# How long does a circling melt parcel keep its gallium?

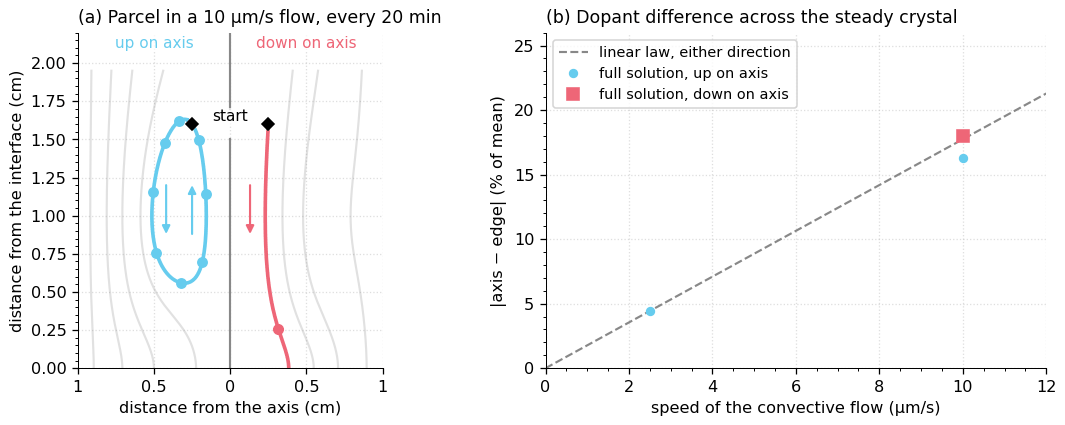

Follow the blue parcel in panel (a). It belongs to a model of gallium-doped germanium growing at 5 µm/s, with a flat interface, equal solid and melt densities, and a prescribed convective flow. Distances are measured from the moving interface. The parcel leaves the black diamond, moves away from the axis, sinks, turns inward and rises again.

**Time for one circuit.** Each blue dot marks another 20 minutes. From the last dot, about 0.12 cm of path remains to the diamond. The 20-minute steps before and after this gap cover about 0.35 and 0.09 cm, so the parcel is slowing. At their mean pace, 0.22 cm per 20 minutes, the gap takes about 11 minutes. Count the dots, multiply by 20 and add 11:

$$T \approx 170 \pm 10\ \text{min}.$$

In that time the crystal grows by about 5 cm, and the parcel is still liquid, carried along ahead of the interface.

**Time for gallium to leave.** At its widest, the loop runs from 0.16 to 0.51 cm from the axis. With each edge read to ±0.02 cm, the width is $d = 0.35 \pm 0.03$ cm. Taking the model's diffusivity, $D = 2\times10^{-4}$ cm²/s, the time for a root-mean-square displacement $d$ in one direction is

$$t_D = \frac{d^2}{2D} = \frac{(0.35\ \text{cm})^2}{4\times10^{-4}\ \text{cm}^2/\text{s}} \approx 310\ \text{s} \approx 5 \pm 1\ \text{min}.$$

The ratio of the two times is

$$\frac{T}{t_D} \approx 33 \pm 6.$$

The error covers reading only. $D$ is a rough value, and another definition of the diffusion time would change the prefactor.

Gallium can therefore cross the loop well before the parcel reaches its next dot. Even the loop's full height, about 1.07 cm, corresponds to a diffusion time of only 48 minutes. The melt is trapped, but its dopant is not: the parcel that returns to the diamond has exchanged gallium with its surroundings throughout the trip.

**What this means for the crystal.** Reverse the flow, and the red parcel from the same height and radius reaches the interface before a second 20-minute mark. One parcel circulates while the other freezes, yet the two markers at 10 µm/s in panel (b) both lie within a tenth of the linear law. That law treats convection as a small disturbance of the dopant field, although this flow is twice as fast as the growth.

The short diffusion time helps explain why closed paths cause no abrupt departure from it: they don't enclose an isolated store of dopant. The flow direction still leaves a mark, which you can read from the side of the dashed line on which each marker falls.